THE BEST PORE RADIUS FOR A WICK THAT LIFTS LIQUID AGAINST GRAVITY

A heat pipe whose heated end lies above its cooled end has to lift its liquid through a wick. The pore radius sets both the suction that the wick can supply and its resistance to flow. We derive the radius at which the pipe carries the most heat, and the size of that heat load. At each line marked "Predict", write down an answer before reading on.

1. Premises

A straight, sealed tube of length L is lined with a wick that surrounds an open vapour core. The wick has the cross-sectional area A_w, solid and pores counted together. The coordinate z runs along the axis from the lower end, z = 0, to the upper end, z = L. From the bottom upwards the tube consists of a condenser of length L_c, an adiabatic section of length L_a and an evaporator of length L_e.

The upper end lies a height H above the lower end, with 0 < H ≤ L, and g is the acceleration of gravity. The model is one-dimensional: the whole cross-section at z is assigned the height Hz/L. We assume the following.

P1. The state is steady. The heat load Q enters uniformly along the evaporator and leaves uniformly along the condenser. All of it travels as latent heat, h_fg per unit mass.

P2. The liquid has constant density ρ_l, viscosity μ_l and surface tension σ. It wets the solid completely, so the contact angle is zero.

P3. The wick is uniform and filled with liquid, with no vapour bubbles inside it. Its pores are small compared with its thickness. The flow in them is creeping flow, without inertia, so Darcy's law applies.

P4. The wicks being compared are scaled copies of one pore geometry. The area A_w, the three lengths and H stay fixed when the pore size changes.

P5. The vapour has the same pressure p_v everywhere in the core. Section 9 replaces this premise by one that includes the friction and weight of the vapour.

P6. The lower end holds just enough surplus liquid to make the liquid surface flat there, so that the liquid pressure at z = 0 equals p_v.

The capillary limit Q_lim is defined as the largest load at which the wick can stay filled up to z = L.

2. How hard can a pore pull?

Let p_l(z) be the liquid pressure, and define the capillary pressure as p_c(z) = p_v − p_l(z). Curved menisci at the wick surface support this difference.

Predict: does a pore of radius r fix the value of p_c, or does it set a bound on it?

Take a cylindrical pore with its meniscus held at the rim, and let φ be the angle between the meniscus and the pore wall, measured through the liquid. Surface tension acts along the circumference 2πr and has the axial component σ cos φ per unit length. The pressure difference acts on the area πr². The two forces balance when

πr² p_c = 2πr σ cos φ, that is, p_c = (2σ/r) cos φ.

A flat meniscus has φ = 90° and p_c = 0. As the liquid pressure falls, the meniscus deepens and φ decreases, until it reaches the contact angle, which is zero by P2. Any further fall makes the meniscus retreat into the wick. The pore therefore sets a bound:

p_c ≤ 2σ/r. (1)

For pores of irregular shape, such as the gaps between sintered grains, we define r by this equation: 2σ/r is the largest pressure difference that the menisci can hold. By the Young–Laplace law that difference is σ times the sum of the two principal curvatures. Enlarging the geometry by a factor s divides every curvature by s and so multiplies r by s. Thus r measures the scale of each wick in the family of P4.

3. How easily does the liquid pass?

Let u be the volume flow of liquid per unit wick area, counted positive upwards. Darcy's law, with the weight of the liquid included, defines the permeability K:

u = −(K/μ_l)(dp_l/dz + ρ_l g H/L). (2)

As a check on the sign, u = 0 gives the hydrostatic pressure, which falls with height.

Predict: every length of the pore geometry is doubled and the driving gradient is kept the same. By what factor does u change?

Inside the pores, write P for the pressure plus ρ_l g times the height. Creeping flow with velocity v obeys the Stokes equations ∇P = μ_l ∇²v and ∇·v = 0, with v = 0 on the walls. Suppose that v(X) and P(X) solve them, X being the position. In a copy enlarged by the factor s, try the fields

v′(X) = s² v(X/s), P′(X) = s P(X/s).

Each spatial derivative brings a factor 1/s. Hence ∇P′ and ∇²v′ have the same values as ∇P and ∇²v at corresponding points. The new velocity is also free of divergence and vanishes on the enlarged walls, so the new fields are a solution with the same driving gradient.

The open fraction of the cross-section is unchanged, so u is multiplied by s²: doubling the pores gives four times the flow. Since r is proportional to s,

K = c r², (3)

where the pure number c depends on the shape of the pore space and not on its scale.

To obtain a value of c, consider a model wick made of equal tubes of radius r. In a tube with driving gradient G = −dP/dl along its length l, the velocity at a distance y from the axis is G(r² − y²)/(4μ_l). This profile satisfies the Stokes equations and vanishes at the wall. Multiplying by 2πy and integrating from 0 to r gives Poiseuille's law:

volume flow in one tube = πr⁴G/(8μ_l). (4)

Let the tubes wind, so that each is τ times as long as the piece of wick it crosses, and let them fill a fraction ε of the volume. Their number n then satisfies nπr²τ = εA_w. The gradient along a tube is the gradient along the wick divided by τ. Multiplying (4) by n/A_w and comparing with (2) gives K = εr²/(8τ²), so

c = ε/(8τ²). (5)

The derivation below uses (3) and holds for any constant c. Equation (5) supplies c for the numerical illustration.

4. How much liquid passes each cross-section?

Let ṁ(z) = ρ_l u A_w be the upward mass flow of liquid. By P1, the mass Q/h_fg condenses per unit time in the condenser, and the same mass evaporates in the evaporator.

Predict: in adding up the friction, should the condenser and the evaporator count with their full lengths?

The flow starts from zero at the closed lower end. It grows linearly as condensate joins it, stays constant through the adiabatic section, and falls linearly to zero at the upper end:

ṁ = (Q/h_fg) z/L_c in the condenser,
ṁ = Q/h_fg in the adiabatic section,
ṁ = (Q/h_fg)(L − z)/L_e in the evaporator. (6)

Friction in (2) is linear in the flow, so we need the integral of ṁ over z. Each linear part contributes half its length times the peak value:

∫₀ᴸ ṁ dz = (Q/h_fg) L_eff, with L_eff = L_c/2 + L_a + L_e/2. (7)

The two end sections count with half their lengths.

5. Where does the wick fail first?

Predict: the flow is zero at the very top of the evaporator. Can that nevertheless be the place where the bound (1) is reached first?

Solve (2) for dp_l/dz and insert u = ṁ/(ρ_l A_w). Since p_v is uniform by P5, dp_c/dz = −dp_l/dz, and

dp_c/dz = μ_l ṁ/(ρ_l K A_w) + ρ_l g H/L. (8)

The first term is zero or positive and the second is positive. The capillary pressure therefore rises all the way up the tube and is greatest at z = L. The meniscus there has to support everything that has accumulated below it, although the local flow has fallen to zero.

Integrate (8) from 0 to L, using p_c(0) = 0 from P6 and the integral (7):

p_c(L) = μ_l L_eff Q/(ρ_l K A_w h_fg) + ρ_l g H. (9)

The first term is the friction, proportional to the load. The second is the weight of the column per unit area, which is present even at zero load.

6. The capillary limit

Predict: use (1), (3) and (9) to write Q_lim as a function of r. Which powers of r appear?

The wick stays filled as long as p_c(L) ≤ 2σ/r. Set the two sides equal, solve for Q and insert K = c r²:

Q_lim(r) = B r² (2σ/r − ρ_l g H) = B (2σr − ρ_l g H r²), (10)

where

B = c ρ_l A_w h_fg/(μ_l L_eff)

is independent of r by P4. The limit is a term linear in r minus a term quadratic in r.

It tends to zero as r → 0, because the permeability falls as r² while the suction grows as 1/r. It vanishes again when the weight of the column uses up all the suction, at

r_max = 2σ/(ρ_l g H). (11)

For r > r_max the bound (1) is violated at the top even with Q = 0. Thus r_max is the largest pore that can hold the column, and (10) applies for 0 < r ≤ r_max.

7. The optimum

Predict: Q_lim is a parabola in r with zeros at 0 and r_max. Where is its peak?

Differentiate (10):

dQ_lim/dr = 2B (σ − ρ_l g H r).

The derivative is positive below one radius and negative above it, and the second derivative, −2Bρ_l g H, is negative. The maximum therefore lies at

r_opt = σ/(ρ_l g H) = r_max/2. (12)

The best pore is half as wide as the largest pore that can hold the column.

Insert (12) into (10). The linear term gives 2Bσ²/(ρ_l g H), and the quadratic term removes half of that, leaving Bσ²/(ρ_l g H). Writing out B and cancelling ρ_l gives

Q_max = c A_w h_fg σ²/(μ_l L_eff g H). (13)

Equations (12) and (13) are the result, valid under P1 to P6. The optimal radius depends on σ, ρ_l, g and H. The shape factor, the wick area, the viscosity, the latent heat and the effective length all sit in B, so they change the height of the peak without moving it.

8. Four consequences

Predict: at the optimum, what share of the suction goes into lifting the liquid?

By (12), the suction is 2σ/r_opt = 2ρ_l g H. The column takes ρ_l g H, which is one half. By (9), friction takes the other half when the load is Q_max.

Predict: why does the density not appear in (13)?

Double ρ_l with the other properties fixed, and choose the best pore again. The radius halves, so K falls to one quarter. The pressure left for friction, which equals ρ_l g H at the optimum, doubles, so the volume flow halves. Each unit of volume now carries twice the mass, and the mass flow is unchanged. For wicks of the same shape, each optimised for its own liquid, liquids are therefore ranked by the group σ²h_fg/μ_l.

Predict: which costs more, a pore radius of half the optimum or one of twice the optimum?

Put x = r/r_opt and divide (10) by (13):

Q_lim/Q_max = 2x − x² = 1 − (x − 1)². (14)

At x = 1/2 the wick keeps 3/4 of the greatest load, and at x = 2 it keeps none. The curve is symmetric in the difference r − r_opt, not in the ratio. To keep at least a fraction f of Q_max, the radius must satisfy |x − 1| ≤ √(1 − f).

Predict: a wick is optimised for a height H₀, and the same pipe is then tilted to another height H. What does it carry when it lies level?

Its radius is fixed at σ/(ρ_l g H₀). Equation (10), whose derivation also goes through for H = 0, gives

Q_lim = Q_max(H₀) (2 − H/H₀), (15)

for heights up to the smaller of 2H₀ and L. Lying level, the pipe carries twice its design load.

At H = 0, equation (10) rises linearly with r and has no peak. Correspondingly, r_opt grows without bound as H → 0. Since P3 requires pores much smaller than the wick thickness d, a necessary condition for the optimum (12) to lie within the premises is r_opt ≪ d, that is, H ≫ σ/(ρ_l g d).

9. Including the vapour

Replace P5 by the following premise. The vapour has constant density ρ_v < ρ_l and viscosity μ_v. It flows down a circular core of radius a and obeys Poiseuille's law (4) at each z. In the steady state its downward mass flow equals the upward liquid flow ṁ(z).

Predict: does friction in the vapour move the best radius up or down?

Friction makes the vapour pressure rise with z, and weight makes it fall:

dp_v/dz = R_v ṁ − ρ_v g H/L, with R_v = 8μ_v/(πρ_v a⁴).

This adds to the right side of (8). The total is still positive, so the top is still the critical place. Integrating as before and setting p_c(L) = 2σ/r gives

2σ/r = [μ_l/(ρ_l c r² A_w) + R_v] Q_lim L_eff/h_fg + δ ρ_l g H, (16)

where δ = 1 − ρ_v/ρ_l. Define r₁ = r_opt/δ and w = r/r₁. Let β = R_v ρ_l c r₁² A_w/μ_l, which is the ratio of vapour resistance to liquid resistance at r = r₁. Solving (16) for the load gives

Q_lim = (Q_max/δ)(2w − w²)/(1 + βw²). (17)

The derivative of the last fraction has the numerator

(2 − 2w)(1 + βw²) − 2βw(2w − w²) = 2(1 − w − βw²).

For w > 0 this changes sign once, from positive to negative, at

w₀ = 2/(1 + √(1 + 4β)).

At that point βw₀² = 1 − w₀, so the denominator in (17) equals 2 − w₀ and the fraction reduces to w₀. The best radius and the greatest load are thus both multiplied by the same factor, w₀/δ.

Since w₀ < 1, vapour friction moves the optimum to finer pores. The weight of the vapour acts the other way, through 1/δ > 1. For β → 0 and δ → 1 we recover (12) and (13).

10. Numerical illustration: acetone in a sintered copper wick

A vertical pipe has its heat source at the top, and its wick lifts the liquid through H = L = 8 cm. The sections have the lengths L_c = 2 cm, L_a = 4 cm and L_e = 2 cm. The wick is an annulus with inner radius a = 2 mm and outer radius 3 mm. Take g = 9.81 m/s².

Acetone is represented by a model liquid with these assumed, round parameters:

σ = 20 mN/m,
ρ_l = 800 kg/m³,
μ_l = 0.3 mPa·s,
h_fg = 500 kJ/kg.

The sintered copper is represented by the tube model of Section 3, with an assumed porosity ε = 0.5, an assumed length ratio τ = 1.5 and assumed complete wetting. The solid enters through its pore geometry and wetting, so no bulk property of copper is needed. All the results below belong to this model.

The geometry gives A_w = 15.7 mm² and L_eff = 6.0 cm, and (5) gives c = 0.0278. The column exerts the pressure ρ_l g H = 628 Pa.

Predict: work out r_max, r_opt and Q_max from (11), (12) and (13).

The largest pore that holds the column has r_max = 63.7 µm. The best pore has

r_opt = 31.9 µm.

Its permeability is K = 2.82 × 10⁻¹¹ m² and its suction is 1256 Pa, shared equally between lift and friction. The greatest load is

Q_max = 6.18 W,

carried by a mass flow of 12.4 mg/s.

Predict: which carries more, a wick with r = 10 µm or one with r = 60 µm?

Equation (10) gives the following values. The third column is the suction left for friction after the column has been lifted.

r (µm) | K (µm²) | 2σ/r − ρ_l g H (Pa) | Q_lim (W)
10 | 2.78 | 3372 | 3.27
20 | 11.1 | 1372 | 5.32
31.9 | 28.2 | 628 | 6.18
45 | 56.2 | 261 | 5.13
60 | 100 | 39 | 1.36

The finest wick in the table carries more than the coarsest. The coarsest has 36 times its permeability, but spends 94 percent of its suction on holding the column.

Equation (10) is plotted against the pore radius for this pipe held vertical, tilted to H = L/2 and lying level, with all other parameters fixed. The three curves start with the same slope, but the weight of the column bends that of the vertical pipe into a parabola through the table values, with its peak of 6.18 W at 31.9 µm and its zero at 63.7 µm. Halving H doubles both the best radius and the greatest load, which puts the peak at the right edge of the plot, while the level pipe gives a straight line with no peak.

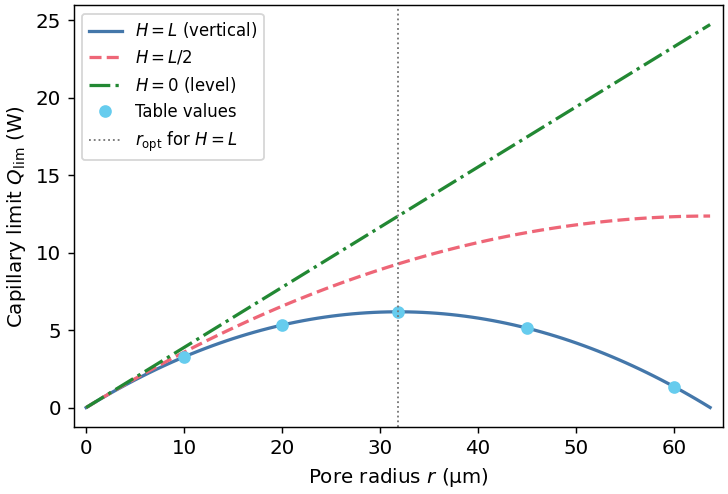

Two numbers bear on P3. The wick thickness is 31 times r_opt. The mean speed in the tubes at Q_max is τu/ε = 2.9 mm/s, and the Reynolds number formed with this speed and the pore diameter is 0.50, which is below one.

To evaluate the vapour terms of Section 9, assume ρ_v = 1 kg/m³ and μ_v = 0.01 mPa·s. Then β = 0.0019 and δ = 0.99875. The best radius and the greatest load are both multiplied by w₀/δ = 0.9994, a change of less than one percent.

Finally, by (14), the model wick carries at least the fraction 0.9 of its greatest load of 6.18 W for any pore radius between 21.8 µm and 41.9 µm.